Why does the golden rule for noise give equal rates up and down, and how far off is that for a transmon?

For a perturbation V = A f(t), with f stationary noise of zero mean, I find the transition rate W = |A_fi|² S(ω_fi)/ħ², where S is the two-sided spectrum of f. I want to apply this to the relaxation of an Al transmon by the voltage noise of its drive line. But the formula excites the transmon as fast as it de-excites it, however cold I make the line. Which assumption is responsible, what is the first correction, and how large is it?

My model circuit has these assumed values: transition frequency ω₀/2π = 5 GHz, total transmon capacitance C = 80 fF, and coupling capacitance C_c = 0.1 fF. The line is a resistance R = 50 Ω at temperature T, shunted at the coupling node by a capacitance C_f. I also assume ω₀τ = 1 for τ = RC_f, which makes τ = 31.8 ps and C_f = 637 fF.

Answer

The assumption is that f(t) is a number, so that its values at different times commute. For a line in thermal equilibrium, dropping it multiplies the downward rate by 1 + ħω₀/(2k_BT) and the upward rate by 1 − ħω₀/(2k_BT), to first order in ħω₀/(k_BT).

1. Where the assumption enters

Let f be a Heisenberg operator of the uncoupled line. The line starts in a stationary state with ⟨f⟩ = 0, uncorrelated with the transmon. Define

K(s) = ⟨f(s) f(0)⟩,  S(ω) = ∫ exp(iωs) K(s) ds,

with the integral over all s, and let ω_fi = (E_f − E_i)/ħ. Square the first-order amplitude for i → f and sum over the final states of the line:

P(t) = (|A_fi|²/ħ²) ∫₀ᵗ dt₁ ∫₀ᵗ dt₂ exp[−iω_fi(t₁ − t₂)] K(t₁ − t₂).

The time derivative of the double integral is the integral of exp(−iω_fi s) K(s) from −t to t. Take t long compared with the decay time of K, but short enough that the initial state is hardly depleted. The rate dP/dt is then

W = |A_fi|² S(−ω_fi)/ħ².  (1)

So de-excitation, 1 → 0, samples S(+ω₀), and excitation, 0 → 1, samples S(−ω₀). Since A is Hermitian, |A_01| = |A_10|.

So far the order of the two factors in K has been kept. Stationarity gives K(−s) = ⟨f(0) f(s)⟩, and therefore

S(ω) − S(−ω) = ∫ exp(iωs) ⟨[f(s), f(0)]⟩ ds.  (2)

For classical noise the commutator vanishes. Then S is even, (1) becomes your formula, and the two rates are equal.

2. The classical rate in your circuit

Take f to be the voltage on C_f. To lowest order in C_c/C and C_c/C_f, the coupling operator is A = (C_c/C)Q, where Q is the transmon charge. Model the transmon as a harmonic oscillator, for which |Q_10|² = ħω₀C/2. Then

|A_10|² = ħω₀C_c²/(2C).

Classical thermal noise on an RC node has K(s) = ⟨f²⟩ exp(−|s|/τ), with ⟨f²⟩ = k_BT/C_f by equipartition. Its spectrum is

S_cl(ω) = 2⟨f²⟩τ/(1 + ω²τ²) = 2k_BTR/(1 + ω²τ²).  (3)

At fixed ω and ⟨f²⟩ this is proportional to ωτ/(1 + ω²τ²), which is largest at ωτ = 1. Both rates equal

W_cl = Γ/x,  where  x = ħω₀/(k_BT),  Γ = ω₀²C_c²R/[C(1 + ω₀²τ²)].  (4)

The rate Γ contains neither ħ nor T. For your values, Γ = 3.08 ms⁻¹.

3. Dropping the assumption

Take the line to be linear, with elements independent of temperature, and represent it by a continuum of harmonic modes in thermal equilibrium:

f(t) = Σ_j g_j [b_j exp(−iω_j t) + b_j† exp(iω_j t)].

Here the g_j are real and [b_j, b_j†] = 1. The thermal averages are ⟨b_j†b_j⟩ = n(ω_j) and ⟨b_j b_j†⟩ = n(ω_j) + 1, with the Bose function n(ω) = 1/[exp(ħω/k_BT) − 1]. Hence

K(s) = Σ_j g_j² {[n(ω_j) + 1] exp(−iω_j s) + n(ω_j) exp(iω_j s)}.

For ω > 0 the transform gives

S(ω) = J(ω)[n(ω) + 1],  S(−ω) = J(ω) n(ω),

where J(ω) = 2π Σ_j g_j² δ(ω − ω_j) does not depend on T. We can therefore fix J at high temperature, where n tends to k_BT/(ħω) and S must approach (3):

J(ω) = 2ħωR/(1 + ω²τ²).

This is the left side of (2). Inverting the transform gives the commutator that the classical treatment sets to zero:

⟨[f(s), f(0)]⟩ = −i(ħR/τ²) sgn(s) exp(−|s|/τ).

Now insert the spectrum in (1). Since |A_10|² J(ω₀)/ħ² = Γ, the rates are, with n = n(ω₀),

W↓ = Γ(n + 1) = W_cl x/[1 − exp(−x)],
W↑ = Γn = W_cl x/[exp(x) − 1].  (5)

The factors multiplying W_cl do not contain τ. At fixed C_f and T, both rates thus still peak at ω₀τ = 1.

4. The first correction and its remainder

Split (5) into parts even and odd in x, with the upper sign for W↓ and the lower for W↑:

W/W_cl = (x/2) coth(x/2) ± x/2 = 1 ± x/2 + r(x).

The partial-fraction expansion of coth gives

r(x) = Σ 2x²/(x² + 4π²l²),  summed over l = 1, 2, 3, …

Every term is positive. Removing x² from the denominators and using Σ 1/l² = π²/6 shows that 0 < r < x²/12. The first correction is therefore

W↓ ≈ W_cl + Γ/2,  W↑ ≈ W_cl − Γ/2,  (6)

and both estimates are too low by the same amount, which is less than W_cl x²/12. The correction ±Γ/2 is independent of temperature. Its relative size x/2 falls on heating because W_cl grows in proportion to T.

The transition rates (5) are plotted against T together with W_cl and the estimates (6), for your circuit with ω₀/2π = 5 GHz and Γ = 3.08 ms⁻¹. On heating, the full rates approach the two straight lines that run Γ/2 above and below W_cl. On cooling, W↓ levels off at Γ and W↑ goes to zero, whereas the estimate W_cl − Γ/2 turns negative below 0.120 K, where x = 2.

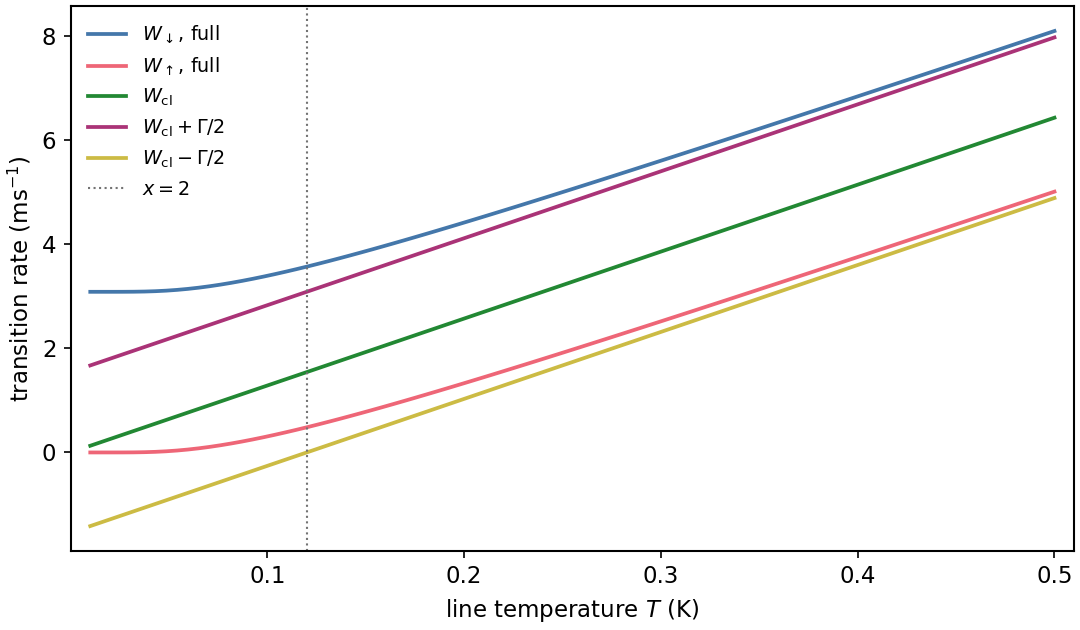

5. How large it is

For your frequency, ħω₀/k_B = 0.240 K. The model gives the following rates, all in ms⁻¹.

T = 4 K (x = 0.0600): W_cl = 51.4, W_cl + Γ/2 = 53.0, W↓ = 53.0, W↑ = 49.9

T = 1 K (x = 0.240): W_cl = 12.9, W_cl + Γ/2 = 14.4, W↓ = 14.5, W↑ = 11.4

T = 0.2 K (x = 1.20): W_cl = 2.57, W_cl + Γ/2 = 4.11, W↓ = 4.41, W↑ = 1.33

T = 0.05 K (x = 4.80): W_cl = 0.643, W_cl + Γ/2 = 2.18, W↓ = 3.11, W↑ = 0.0256

At 4 K the first correction is 3.00% of W_cl, and the remainder is 0.030%. The first correction stays below one tenth of W_cl for T > 5ħω₀/k_B = 1.20 K.

For x > 2, (6) would make W↑ negative, so (5) is needed. At 0.05 K the classical formula underestimates the downward rate by a factor of 4.84 and overestimates the upward rate by a factor of 25.1.

The time window required for (1) exists in all four cases. Continued to complex ω, the spectrum has poles at ±i/τ and at nonzero integer multiples of 2πik_BT/ħ. So K decays on the longer of the times τ and ħ/(2πk_BT), which is τ at each listed temperature. The largest listed rate has W↓τ = 1.7 × 10⁻⁶.

6. What the correction does to relaxation

In the harmonic model, with its infinite ladder of equally spaced levels, level m goes up at the rate (m + 1)W↑ and down at the rate mW↓. Rate equations for the populations then give

d⟨m⟩/dt = W↑ − (W↓ − W↑)⟨m⟩.

With equal rates the second term vanishes. Classical noise then raises ⟨m⟩ at the constant rate W_cl, and there is no steady state.

With the first correction (6), the equation becomes

d⟨m⟩/dt = W_cl − Γ(⟨m⟩ + 1/2).

The mean energy ħω₀(⟨m⟩ + 1/2) now relaxes to the equipartition value k_BT. The full rates (5) change the end point to ⟨m⟩ = n, but have the same difference W↓ − W↑ = Γ. The first correction thus already supplies the whole energy relaxation rate of the harmonic model, whose relaxation time is 1/Γ = 0.324 ms.